## Elastic constants from the moments of the force constants

**Student:** Force constants describe single atoms, and elastic constants describe a continuum. Under what premises can one give the other?

**Lecturer:** Take an infinite crystal whose energy $E$ is unchanged by rigid translations and rotations. The force on every atom vanishes, and the interactions have finite range. Atom $i$ has position $\mathbf r_i$ and reference position $\mathbf x_i$. The label $\kappa$ runs over the atoms, of masses $M_\kappa$, in one cell of volume $\Omega$, and $j\in\kappa$ means that $j$ lies on that sublattice. Other Greek indices are Cartesian and are summed when repeated.

The force constants $\Phi^{ij}_{\alpha\beta}=\partial^2E/\partial r_{i\alpha}\partial r_{j\beta}$ obey $\Phi^{ij}_{\alpha\beta}=\Phi^{ji}_{\beta\alpha}$ and $\sum_j\Phi^{ij}_{\alpha\beta}=0$. With $\mathbf R=\mathbf x_j-\mathbf x_\kappa$, define three moments:

$$K_{\kappa\alpha,\kappa'\beta}=\sum_{j\in\kappa'}\Phi^{\kappa j}_{\alpha\beta},\qquad \Lambda_{\kappa\alpha,\beta\lambda}=\sum_j\Phi^{\kappa j}_{\alpha\beta}R_\lambda,\qquad [\alpha\beta,\gamma\lambda]=-\frac1{2\Omega}\sum_{\kappa,j}\Phi^{\kappa j}_{\alpha\beta}R_\gamma R_\lambda. \tag{1}$$

The square bracket is symmetric in $\gamma\lambda$ and, by exchange of the two atoms, in $\alpha\beta$. The matrix $K$ annihilates the three uniform translations, and we assume it positive on all other displacements. Let $\Gamma$ invert it there and vanish on the translations. The round bracket is

$$(\alpha\gamma,\beta\lambda)=-\frac1\Omega\sum_{\kappa,\kappa'}\Lambda_{\kappa\mu,\alpha\gamma}\,\Gamma_{\kappa\mu,\kappa'\nu}\,\Lambda_{\kappa'\nu,\beta\lambda}. \tag{2}$$

**Student:** And which strain defines the elastic constants?

**Lecturer:** The Lagrangian strain $\eta=\tfrac12(u+u^T+u^Tu)$, where $u$ is the displacement gradient. The stress $\sigma$, positive in tension, and the elastic tensor $C$ are the first and second $\eta$-derivatives of the energy per reference volume, with the sublattices relaxed. Thus $C$ is symmetric within each index pair and under exchange of the pairs. We shall derive Huang's expression, for zero stress:

$$\boxed{C_{\alpha\gamma,\beta\lambda}=[\alpha\beta,\gamma\lambda]+[\beta\gamma,\alpha\lambda]-[\beta\lambda,\alpha\gamma]+(\alpha\gamma,\beta\lambda)} \tag{3}$$

## First route: long waves

**Lecturer:** Give each atom $j\in\kappa'$ the displacement $\mathbf U_{\kappa'}e^{i(\mathbf q\cdot\mathbf x_j-\omega t)}$. The harmonic equations of motion become

$$M_\kappa\omega^2U_{\kappa\alpha}=\sum_{\kappa'}D_{\kappa\alpha,\kappa'\beta}U_{\kappa'\beta},\qquad D_{\kappa\alpha,\kappa'\beta}=\sum_{j\in\kappa'}\Phi^{\kappa j}_{\alpha\beta}e^{i\mathbf q\cdot\mathbf R}.$$

Expand $D=K+iD_1-\tfrac12D_2+\dots$, where $D_n$ carries the weight $(\mathbf q\cdot\mathbf R)^n$. Exchanging the atoms reverses $\mathbf R$, so $D_1$ is antisymmetric. On an acoustic branch $\omega\to0$, and order zero reads $KU^{(0)}=0$. Every sublattice therefore has the same amplitude $\mathbf e$. Order one reads

$$(KU^{(1)})_{\kappa\alpha}=-i\Lambda_{\kappa\alpha,\beta\lambda}e_\beta q_\lambda.$$

**Student:** But $K$ is singular, and you have left out a term in $\omega^2$ linear in $q$. Both steps need $T_{\alpha\beta\lambda}=\sum_\kappa\Lambda_{\kappa\alpha,\beta\lambda}$ to vanish.

**Lecturer:** Rotate the crystal about atom $\kappa$ by displacements $\theta_{\beta\lambda}R_\lambda$, with $\theta$ infinitesimal and antisymmetric. The force on that atom stays zero, so $\Lambda_{\kappa\alpha,\beta\lambda}\theta_{\beta\lambda}=0$ and $\Lambda$ is symmetric in $\beta\lambda$. Atom exchange makes $T$ antisymmetric in $\alpha\beta$. Alternating the two symmetries gives

$$T_{\alpha\beta\lambda}=-T_{\beta\lambda\alpha}=T_{\lambda\alpha\beta}=-T_{\alpha\beta\lambda}=0.$$

Hence $U^{(1)}_{\kappa\mu}=-i\sum_{\kappa'}\Gamma_{\kappa\mu,\kappa'\nu}\Lambda_{\kappa'\nu,\beta\lambda}e_\beta q_\lambda$. Order two is

$$M_\kappa\omega^2e_\alpha=\left(KU^{(2)}+iD_1U^{(1)}-\tfrac12D_2U^{(0)}\right)_{\kappa\alpha}.$$

Summing over $\kappa$ removes the $K$ term. The $D_2$ term gives the square bracket. Antisymmetry gives $\sum_\kappa(D_1)_{\kappa\alpha,\kappa'\mu}=-\Lambda_{\kappa'\mu,\alpha\gamma}q_\gamma$, so the $D_1$ term gives the round bracket. With the density $\rho=\sum_\kappa M_\kappa/\Omega$,

$$\rho\omega^2e_\alpha=\big\{[\alpha\beta,\gamma\lambda]+(\alpha\gamma,\beta\lambda)\big\}q_\gamma q_\lambda e_\beta. \tag{4}$$

**Student:** An unstressed continuum obeys $\rho\omega^2e_\alpha=C_{\alpha\gamma,\beta\lambda}q_\gamma q_\lambda e_\beta$. Why isn't $C$ the expression in braces?

**Lecturer:** Because $q_\gamma q_\lambda$ erases any part antisymmetric in $\gamma\lambda$, so we must match the symmetric parts. Put $\bar C_{\alpha\gamma,\beta\lambda}=C_{\alpha\gamma,\beta\lambda}-(\alpha\gamma,\beta\lambda)$, which has the symmetries of $C$ because the round bracket has them. Write the matching condition with three orderings of the indices:

$$\begin{aligned}2[\alpha\beta,\gamma\lambda]&=\bar C_{\alpha\gamma,\beta\lambda}+\bar C_{\alpha\lambda,\beta\gamma},\\ 2[\beta\gamma,\alpha\lambda]&=\bar C_{\beta\alpha,\gamma\lambda}+\bar C_{\beta\lambda,\gamma\alpha},\\ 2[\beta\lambda,\alpha\gamma]&=\bar C_{\beta\alpha,\lambda\gamma}+\bar C_{\beta\gamma,\lambda\alpha}.\end{aligned} \tag{5}$$

Add the first two lines and subtract the third. Four terms cancel in pairs, leaving $2\bar C_{\alpha\gamma,\beta\lambda}$, and that is (3).

**Student:** The square brackets have 36 components and $\bar C$ has 21. Your system is overdetermined.

**Lecturer:** The first right-hand side in (5) is unchanged when $\alpha\beta$ and $\gamma\lambda$ trade places. Consistency therefore demands the 15 Huang conditions

$$[\alpha\beta,\gamma\lambda]=[\gamma\lambda,\alpha\beta]. \tag{6}$$

## Second route: static deformation

**Student:** You demanded (6) without proving it, and you borrowed the continuum wave equation. Can you do without waves?

**Lecturer:** Assume that $E$ is a sum of cell energies, all lattice translates of one function $W$. This function depends on finitely many atoms and is invariant under rigid motions. Its Hessian $h^{ij}_{\alpha\beta}$ then sums to zero over $i$ and over $j$. Since $\Phi$ is the sum of the translates of $h$, each moment in (1) can be computed with $h^{ij}$, summing over all $i\in\kappa$ and taking $\mathbf R=\mathbf x_j-\mathbf x_i$.

Now shift the sublattices and deform homogeneously:

$$\mathbf r_i=(1+u)(\mathbf x_i+\mathbf w_\kappa),\qquad i\in\kappa.$$

By the polar decomposition of $1+u$ and rotational invariance, $W$ is a function of $\eta$ and $w$. The chain rule at the reference state gives $\partial^2W/\partial w\,\partial w=K$ and

$$\frac{\partial^2W}{\partial w_{\kappa\alpha}\partial u_{\beta\lambda}}=\sum_{i\in\kappa}\sum_jh^{ij}_{\alpha\beta}x_{j\lambda}+\delta_{\alpha\lambda}\sum_{i\in\kappa}\frac{\partial W}{\partial r_{i\beta}}=\Lambda_{\kappa\alpha,\beta\lambda}.$$

The second sum is minus the force on atom $\kappa$ and vanishes. In the first, the zero sum over $j$ lets us replace $\mathbf x_j$ by $\mathbf R$. To second order,

$$W=W_0+\Omega\sigma_{\alpha\gamma}\eta_{\alpha\gamma}+\frac\Omega2C^0_{\alpha\gamma,\beta\lambda}\eta_{\alpha\gamma}\eta_{\beta\lambda}+w^T\Lambda\eta+\frac12w^TKw, \tag{7}$$

which defines the clamped tensor $C^0$. A uniform $w$ is a rigid translation, so $\Lambda\eta$ has no component along it. The minimum lies at $w=-\Gamma\Lambda\eta$, where the last two terms add up to $-\tfrac12(\Lambda\eta)^T\Gamma\Lambda\eta$. Therefore

$$C_{\alpha\gamma,\beta\lambda}=C^0_{\alpha\gamma,\beta\lambda}+(\alpha\gamma,\beta\lambda). \tag{8}$$

**Student:** So the round bracket is internal relaxation. But you have not yet connected $C^0$ to the force constants.

**Lecturer:** Differentiate twice with respect to $u$ at $w=0$, using the chain rule on the left and (7) on the right:

$$\frac1\Omega\sum_{i,j}h^{ij}_{\alpha\beta}x_{i\gamma}x_{j\lambda}=C^0_{\alpha\gamma,\beta\lambda}+\delta_{\alpha\beta}\sigma_{\gamma\lambda}.$$

The stress enters through the $u^Tu$ in $\eta$. Next multiply out $R_\gamma R_\lambda$ in the square bracket. The terms $x_{i\gamma}x_{i\lambda}$ and $x_{j\gamma}x_{j\lambda}$ drop out by the zero sums of $h$, and the cross terms give

$$[\alpha\beta,\gamma\lambda]=\tfrac12\left(C^0_{\alpha\gamma,\beta\lambda}+C^0_{\alpha\lambda,\beta\gamma}\right)+\delta_{\alpha\beta}\sigma_{\gamma\lambda}. \tag{9}$$

In the three-bracket combination, the terms $C^0_{\alpha\lambda,\beta\gamma}$ and $C^0_{\alpha\beta,\gamma\lambda}$ each occur once with either sign. Using (8), we obtain

$$\begin{aligned}&[\alpha\beta,\gamma\lambda]+[\beta\gamma,\alpha\lambda]-[\beta\lambda,\alpha\gamma]+(\alpha\gamma,\beta\lambda)\\&\qquad=C_{\alpha\gamma,\beta\lambda}+\delta_{\alpha\beta}\sigma_{\gamma\lambda}+\delta_{\beta\gamma}\sigma_{\alpha\lambda}-\delta_{\beta\lambda}\sigma_{\alpha\gamma}.\end{aligned} \tag{10}$$

At zero stress this is (3).

**Student:** Then checking (6) tells me that my crystal is unstressed.

**Lecturer:** It does not, because (9) gives

$$[\alpha\beta,\gamma\lambda]-[\gamma\lambda,\alpha\beta]=\delta_{\alpha\beta}\sigma_{\gamma\lambda}-\delta_{\gamma\lambda}\sigma_{\alpha\beta}. \tag{11}$$

The right side vanishes for any isotropic stress. Contracting $\alpha$ with $\beta$ turns it into $3\sigma_{\gamma\lambda}-\delta_{\gamma\lambda}\operatorname{tr}\sigma$, so (6) holds if and only if the stress is isotropic. The same contraction of the stress terms in (10) gives $3\sigma_{\gamma\lambda}$. Hence (3) holds for all components if and only if the stress is zero.

## A hexagonal model

**Student:** I want to see a case in which the relaxation contributes and the three square brackets differ.

**Lecturer:** Take a model wiring metal with the ideal hcp structure, $c/a=\sqrt{8/3}$, and two atoms in $\Omega=\sqrt2\,a^3$. A nearest-neighbour bond stretched by $s$ costs $\tfrac12ks^2$. Each atom adds $\tfrac12g(\sum s)^2$, summed over its twelve bonds. Assume $a$ = 2.7 Å, $k$ = 2 eV/Å², $g$ = 0.05 eV/Å² and a mass of 100 amu; the results are the model's.

Atom 1 has six bond directions $\mathbf n$ in the $xy$ plane, at multiples of $\pi/3$ from $x$. The other six have $n_z=\pm\sqrt{2/3}$ and azimuths $\pi/2$, $7\pi/6$ and $11\pi/6$. Atom 2 has the reversed directions. Then $\sum n_\alpha n_\beta=4\delta_{\alpha\beta}$, and the $g$ term has the Hessian $gn_\alpha n'_\beta$ between neighbours $\mathbf n$ and $\mathbf n'$. With $G=ka^2/\Omega$ and $b=32ga^2/\Omega$,

$$[\alpha\beta,\gamma\lambda]=G\sum_{\mathbf n}n_\alpha n_\beta n_\gamma n_\lambda+\frac b2(\delta_{\alpha\gamma}\delta_{\beta\lambda}+\delta_{\alpha\lambda}\delta_{\beta\gamma}).$$

The sums of $n_x^4$, $n_x^2n_y^2$, $n_x^2n_z^2$ and $n_z^4$ are $5/2$, $5/6$, $2/3$ and $8/3$. The $g$ term drops out of $K$ and $\Lambda$ because the directions to each sublattice sum to zero. The stiffness for a relative basal shift is $k$, and

$$\Lambda_{1y,xx}=-\Lambda_{1y,yy}=\Lambda_{1x,xy}=\frac{ka}{2\sqrt3},$$

with opposite signs on atom 2. Components with a $z$ index vanish. Thus $(xx,xx)=(xy,xy)=-(xx,yy)=-G/12$, and (3) gives:

| Constant | Brackets | Closed form | GPa |
|---|---|---|---|
| $C_{xx,xx}$ | $[xx,xx]+(xx,xx)$ | $29G/12+b$ | 270 |
| $C_{xx,yy}$ | $2[xy,xy]-[yy,xx]+(xx,yy)$ | $11G/12+b$ | 144 |
| $C_{xx,zz}$ | $2[xz,xz]-[zz,xx]$ | $2G/3+b$ | 123 |
| $C_{zz,zz}$ | $[zz,zz]$ | $8G/3+b$ | 291 |
| $C_{xz,xz}$ | $[xx,zz]$ | $2G/3$ | 55.9 |
| $C_{xy,xy}$ | $[xx,yy]+(xy,xy)$ | $3G/4$ | 62.9 |

Along the Cartesian direction $(6,3,2)$, these constants give sound speeds of 2.29, 2.29 and 4.71 km/s. Diagonalising the unexpanded $6\times6$ matrix $D$ at $qa$ = 0.001 gives 2.29, 2.29 and 4.71 km/s.

The plot below shows the model's two slower sound speeds against the angle $\psi$ between $\mathbf q$ and the $z$ axis, from the relaxed constants (3) and from the clamped tensor $C^0$, which lacks the round bracket. Relaxation changes neither speed along $z$, and it slows the quasi-shear wave, polarised in the plane of $\mathbf q$ and $z$, only at oblique angles. It matters most for the shear wave polarised in the basal plane, whose speed it lowers by 5.1 percent when $\mathbf q$ also lies in that plane.

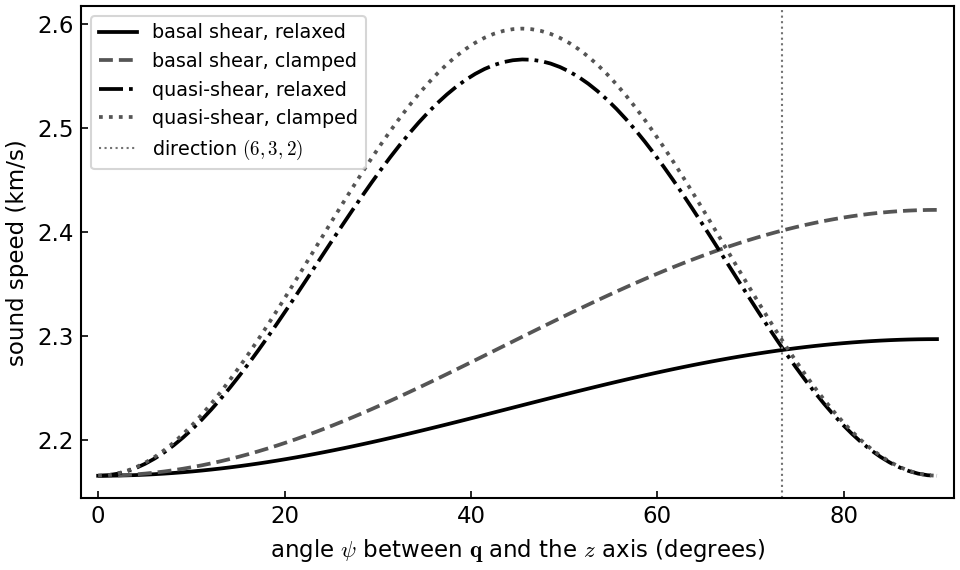

**Student:** And if the bonds are under tension?

**Lecturer:** Add $fs$ to each bond energy, with an assumed $f$ = 0.05 eV/Å. The forces still cancel, and the stress is isotropic, of size $4fa/\Omega$ = 3.11 GPa. Condition (6) holds, yet by (10) the right side of (3) exceeds the stressed crystal's $C_{xx,xx}$ by that amount.

## What each route assumes

**Student:** Which premises do the two routes share?

**Lecturer:** Both use periodicity, invariance under rigid motions, vanishing forces and a $K$ that is positive apart from translations. Both use finite range, which makes the moments finite and excludes long-range Coulomb forces.

The first route adds harmonic dynamics in the limit $q\to0$. It also assumes that the acoustic branches obey the wave equation of an unstressed continuum with the static tensor $C$. It needs no division of the energy into cells, and it meets (6) as a consistency requirement.

The second route assumes invariant cell energies and a homogeneous deformation with periodic sublattice shifts. It needs neither masses nor a wave equation, and it allows any stress. In return it proves (6) for isotropic stress, and (3) for zero stress.